# Ballistic resistance floor and apparent mobility of a short HEMT channel

A channel without any scattering still has a resistance. A finite sheet density fills a finite number of transverse modes, and each mode carries a limited current per volt. This tutorial derives the resulting lower bound on resistance and converts it into an upper bound on the mobility inferred from a short transistor.

## 1. Premises and conventions

The charge quantum is $q>0$, so an electron has charge $-q$. Currents and voltages are given as magnitudes. The channel has width $W$ and length $L$, which is identified with the gate length. The regions beyond the gate act as the contacts.

1. **Band.** The electrons occupy one subband in one valley, with spin degeneracy 2. The energy $E(k)$ depends on the magnitude $k$ of the in-plane wave vector alone. It rises strictly and without limit from $E_0$ at $k=0$, and $k^2$ grows at most as a power of $E$. A parabolic shape is not required.
2. **Width.** The channel is wide enough that sums over transverse wave numbers may be replaced by integrals. Periodic transverse boundary conditions are used for counting.
3. **Contacts.** Source and drain are reservoirs in equilibrium. They absorb every arriving electron and fill the states that leave them with Fermi functions.
4. **Scattering.** Electrons are independent and keep their energy while crossing the channel. Scatterers, if any, lie between clean end sections with the band of premise 1.
5. **Density.** $n_s$ is the equilibrium sheet density of that clean band.
6. **Bias.** The voltage $V$ between the reservoirs is small, and $R=V/I$ is the resistance between them in the limit $V\to0$.

The Fermi function is $f(E)=1/[e^{(E-\mu_F)/k_BT}+1]$, with Fermi level $\mu_F$. Its negative slope is written

$$w(E)=-\frac{\partial f}{\partial E}\ge 0 .$$

## 2. Counting the transverse modes

Let $x$ point from source to drain and $y$ across the channel. Periodic boundary conditions space the allowed values of $k_y$ by $2\pi/W$.

At energy $E$ the wave vector has magnitude $k(E)$. A propagating state needs $|k_y|<k(E)$, and each such $k_y$ has one state with $k_x>0$, which moves toward the drain. The number of modes per spin is therefore

$$M(E)=\frac{2k(E)}{2\pi/W}=\frac{k(E)\,W}{\pi}. \tag{1}$$

## 3. Current carried by the modes

Take one value of $k_y$ and first suppose that there is no scattering. The states with $k_x>0$ have density $dk_x/2\pi$ per unit length and spin, and velocity $v_x=\hbar^{-1}\,\partial E/\partial k_x$. If the source fills them with $f_S$, they carry the current

$$I_{k_y}=2q\int_0^\infty \frac{dk_x}{2\pi}\,\frac{1}{\hbar}\frac{\partial E}{\partial k_x}\,f_S(E)
=\frac{2q}{h}\int_{E(|k_y|)}^{\infty} f_S(E)\,dE .$$

The velocity has cancelled against the density of states. This is the step that removes the effective mass from the current per mode and energy interval.

Now admit scattering. Let $P(E)$ be the probability, averaged over the incoming modes and spins at energy $E$, that an electron entering from the source reaches the drain. Conservation of particles gives $0\le P\le1$.

The transmission from drain to source has the same average. Otherwise two contacts with equal Fermi functions would drive a net current for some choice of their common Fermi level, which contradicts equilibrium. Summing over modes and subtracting the flow from the drain gives

$$I=\frac{2q}{h}\int_{E_0}^{\infty} M(E)\,P(E)\,[f_S(E)-f_D(E)]\,dE. \tag{2}$$

A small voltage shifts the source Fermi level by $qV$ relative to the drain, so to first order $f_S-f_D=qV\,w(E)$. Any change of $M$ or $P$ with voltage multiplies this difference and enters at second order. The conductance is

$$G=\frac{1}{R}=\frac{2q^2}{h}\int_{E_0}^{\infty}M(E)\,P(E)\,w(E)\,dE. \tag{3}$$

With $P\le1$ and equation (1),

$$G\le\frac{2q^2W}{\pi h}\int_{E_0}^{\infty}k(E)\,w(E)\,dE. \tag{4}$$

Equality holds for a ballistic channel, $P=1$.

## 4. Expressing the density through the same weight

The states with wave vector magnitude below $k$ fill a disk of area $\pi k^2$. With spin, their number per unit area is

$$N(E)=2\,\frac{\pi k^2(E)}{(2\pi)^2}=\frac{k^2(E)}{2\pi}.$$

The electron density is the integral of $f$ over these states. Integration by parts gives

$$n_s=\int_{E_0}^{\infty}\frac{dN}{dE}\,f\,dE
=\bigl[Nf\bigr]_{E_0}^{\infty}+\int_{E_0}^{\infty}N\,w\,dE
=\frac{1}{2\pi}\int_{E_0}^{\infty}k^2(E)\,w(E)\,dE. \tag{5}$$

The boundary term vanishes at $E_0$ because $k=0$ there. It vanishes at high energy because $f$ decays exponentially while $k^2$ grows at most as a power.

Conductance thus depends on the weighted integral of $k$, and density on the weighted integral of $k^2$. An inequality between these integrals connects the two quantities without specifying the band shape.

## 5. The resistance floor

The Cauchy–Schwarz inequality, applied to $k\sqrt w$ and $\sqrt w$, states

$$\left(\int_{E_0}^{\infty}k\,w\,dE\right)^2
\le\left(\int_{E_0}^{\infty}k^2w\,dE\right)\left(\int_{E_0}^{\infty}w\,dE\right).$$

The first factor on the right is $2\pi n_s$ by equation (5). The second is $f(E_0)$, which does not exceed 1. Hence

$$\int_{E_0}^{\infty}k\,w\,dE\le\sqrt{2\pi n_s}. \tag{6}$$

Insertion in (4) gives

$$G\le\frac{2q^2W}{\pi h}\sqrt{2\pi n_s}
=\frac{2q^2W}{h}\sqrt{\frac{2n_s}{\pi}},$$

and inversion gives the floor:

$$\boxed{\,RW\ge\frac{h}{2q^2}\sqrt{\frac{\pi}{2n_s}}\,} \tag{7}$$

**When the floor is reached.** Let the channel be ballistic and let $T\to0$ at fixed $n_s$. The weight $w$ then concentrates at the Fermi level, where $k=k_F$. Equation (5) becomes $n_s=k_F^2/2\pi$, so $k_F=\sqrt{2\pi n_s}$. The integral in (6) becomes $k_F$, and both inequalities turn into equalities.

**At finite temperature.** Equation (6) was derived for every $T$. Heating the contacts at fixed density therefore cannot bring the resistance below the low-temperature ballistic value.

**Role of the band.** Neither the effective mass nor a departure from a parabolic band enters the bound. At fixed $n_s$ and $T\to0$, the area of the occupied disk fixes $k_F$, and $k_F$ fixes the number of modes.

**Role of the density.** The floor varies as $n_s^{-1/2}$. Four times the density gives half the floor.

## 6. Why the single-subband premise matters

Suppose that $N_b$ subbands, each satisfying the conditions on $E(k)$ in premise 1, share the density, with $n_s=\sum_i n_i$. Equation (6) applies to each subband separately. The total transmission cannot exceed the total number of modes, so

$$G\le\frac{2q^2W}{h}\sqrt{\frac{2}{\pi}}\sum_{i=1}^{N_b}\sqrt{n_i}
\le\frac{2q^2W}{h}\sqrt{\frac{2N_bn_s}{\pi}}.$$

The second step is again the Cauchy–Schwarz inequality. The lower bound on $RW$ is then the value in (7) divided by $\sqrt{N_b}$. Equal occupation of all subbands in a ballistic channel reaches this lower value as $T\to0$. Equation (7) consequently belongs to a single spin-degenerate subband.

## 7. From resistance to apparent mobility

The diffusive formula for a uniform sheet is $R=L/(qn_s\mu W)$. Solving it for the mobility defines the apparent mobility of any channel, whether or not its transport is diffusive:

$$\mu_{\rm app}\equiv\frac{L}{q\,n_s\,RW}. \tag{8}$$

Here $R$ includes the ballistic resistance between the reservoirs. Substitution of the floor (7) yields

$$\mu_{\rm app}\le\frac{L}{qn_s}\,\frac{2q^2}{h}\sqrt{\frac{2n_s}{\pi}},$$

or

$$\boxed{\,\mu_{\rm app}\le\mu_B=\frac{2qL}{h}\sqrt{\frac{2}{\pi n_s}}\,} \tag{9}$$

The bound is proportional to $L$ because the ballistic resistance is independent of length, whereas definition (8) attributes it to a uniform resistivity. Shortening a ballistic channel therefore lowers its apparent mobility without adding a scattering event.

With $k_F=\sqrt{2\pi n_s}$, equation (9) can also be written

$$\mu_B=\frac{2qL}{\pi\hbar k_F}=\frac{q}{\hbar k_F}\left(\frac{2L}{\pi}\right).$$

A degenerate diffusive channel with mean free path $\ell$ has mobility $q\ell/(\hbar k_F)$. The bound thus has the form of a diffusive mobility with $\ell$ replaced by $2L/\pi$.

## 8. Adding scattering

The bound needs no scattering model, but an estimate below the bound does. Two further premises are used here: all modes at all energies have the same transmission probability $P(L)$, and successive sections combine through probabilities, without interference.

For two sections with transmissions $P_1,P_2$ and reflections $Q_i=1-P_i$, an electron may bounce between the sections any number of times before leaving:

$$P=P_1P_2\sum_{j=0}^{\infty}(Q_1Q_2)^j=\frac{P_1P_2}{1-Q_1Q_2}.$$

Since $1-Q_1Q_2=P_1+P_2-P_1P_2$, this becomes

$$\frac1P-1=\left(\frac1{P_1}-1\right)+\left(\frac1{P_2}-1\right).$$

The quantity $1/P-1$ is nonnegative and adds when lengths add. In a uniform channel it is therefore proportional to length. Writing it as $L/\lambda$ defines the backscattering length $\lambda$:

$$P(L)=\frac{\lambda}{\lambda+L}. \tag{10}$$

Let $R_b$ be the ballistic resistance at the actual temperature. Equation (3) then gives $R=R_b(1+L/\lambda)$, and definition (8) gives

$$\frac1{\mu_{\rm app}}=qn_sR_bW\left(\frac1L+\frac1\lambda\right)
=\frac1{\mu_b}+\frac1{\mu_\infty}. \tag{11}$$

Here $\mu_b=L/(qn_sR_bW)$ is the ballistic apparent mobility, and $\mu_\infty=\lambda/(qn_sR_bW)$ is the limit for a long channel. Their ratio gives $\lambda=L\mu_\infty/\mu_b$.

## 9. Thermal correction for a parabolic band

The floor does not depend on the mass, but the distance of a warm ballistic channel from the floor does. For $E=E_0+\hbar^2k^2/2m$, define $x=(E-E_0)/k_BT$ and $\eta=(\mu_F-E_0)/k_BT$. Equation (5) becomes

$$n_s=\frac{mk_BT}{\pi\hbar^2}\ln(1+e^\eta),
\qquad
\eta=\ln(e^u-1),\qquad u=\frac{\pi\hbar^2n_s}{mk_BT}.$$

The ballistic conductance divided by its upper bound is the ratio of the two sides of (6):

$$r=\frac{1}{\sqrt u}\int_0^\infty\frac{\sqrt x\,dx}{4\cosh^2[(x-\eta)/2]}\le1. \tag{12}$$

It follows that $R_bW$ equals the floor divided by $r$, and that $\mu_b=r\mu_B$.

## 10. Illustration: a 100 nm InGaAs HEMT at 77 K

Consider a model single-subband channel representing the InGaAs layer, with gate length 100 nm and width 100 µm. The assumed sheet density is 2 × 10¹² cm⁻², the assumed effective mass is 0.04 electron masses, and the assumed long-channel mobility $\mu_\infty$ is 30000 cm²/(V s). The results belong to this model.

**Floor.** The density gives $k_F$ = 0.354 nm⁻¹ and, by equation (1) at $k=k_F$, a mode number per spin of 1.13 × 10⁴. Equation (7) yields

- minimum $RW$: 114 Ω µm;
- minimum $R$ for the stated width: 1.14 Ω.

**Mobility ceiling.** Equation (9) gives $\mu_B$ = 2730 cm²/(V s). This number uses the gate length and density, but neither the assumed mass nor the assumed long-channel mobility.

**Temperature.** The parabolic model has $u$ = 18.0, and equation (12) gives $r$ = 0.99872. At 77 K the ballistic resistance lies 0.128 percent above the floor.

**Scattering.** The backscattering length is $\lambda$ = 1100 nm, which exceeds the gate length. Equation (11) gives the following values at the stated temperature.

| Quantity | Model value |
|---|---:|
| Ballistic $R_bW$ | 115 Ω µm |
| Total $RW$ with scattering | 125 Ω µm |
| Ballistic share of total resistance | 91.7 percent |
| Apparent mobility | 2500 cm²/(V s) |

Doubling $\mu_\infty$ at unchanged density and length would raise the apparent mobility by 4.34 percent. The ballistic term in (11) stays unchanged, so the apparent mobility remains below $\mu_B$ however large $\mu_\infty$ becomes.

At what gate length does the apparent mobility stop following the ballistic bound and turn toward its long-channel value? The plot shows $\mu_{\rm app}$ from equation (11) and $\mu_B$ from equation (9) against $L$, with 77 K, a sheet density of 2 × 10¹² cm⁻², an effective mass of 0.04 electron masses and $\mu_\infty$ = 30000 cm²/(V s) held fixed. Short channels lie close to the bound, which rises in proportion to $L$; the curve bends away gradually around $L=\lambda$, where $\mu_{\rm app}$ is half of $\mu_\infty$, and then levels off toward $\mu_\infty$.

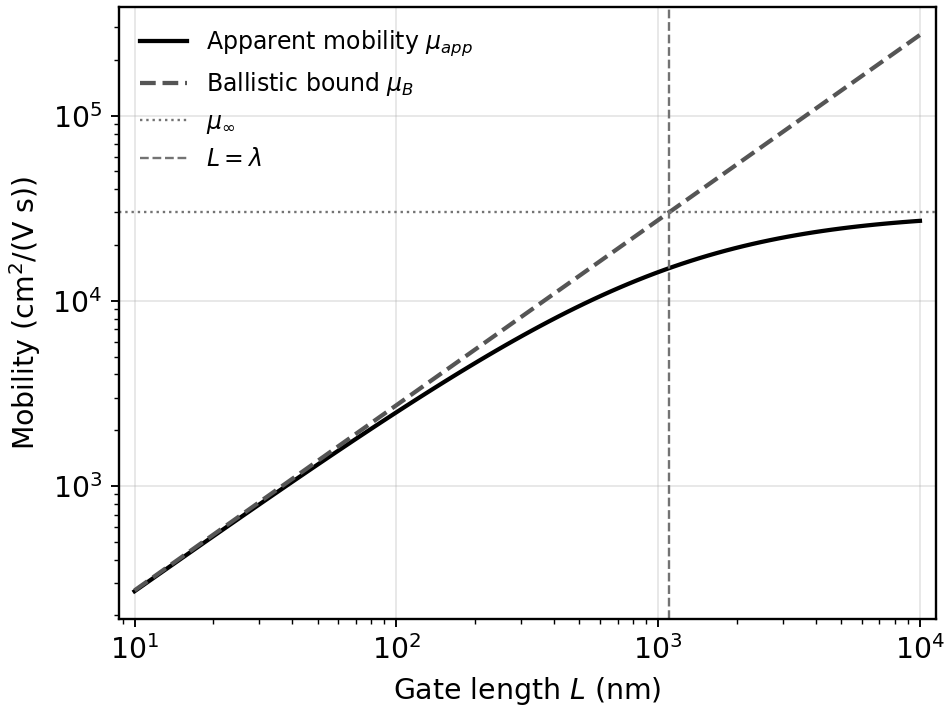

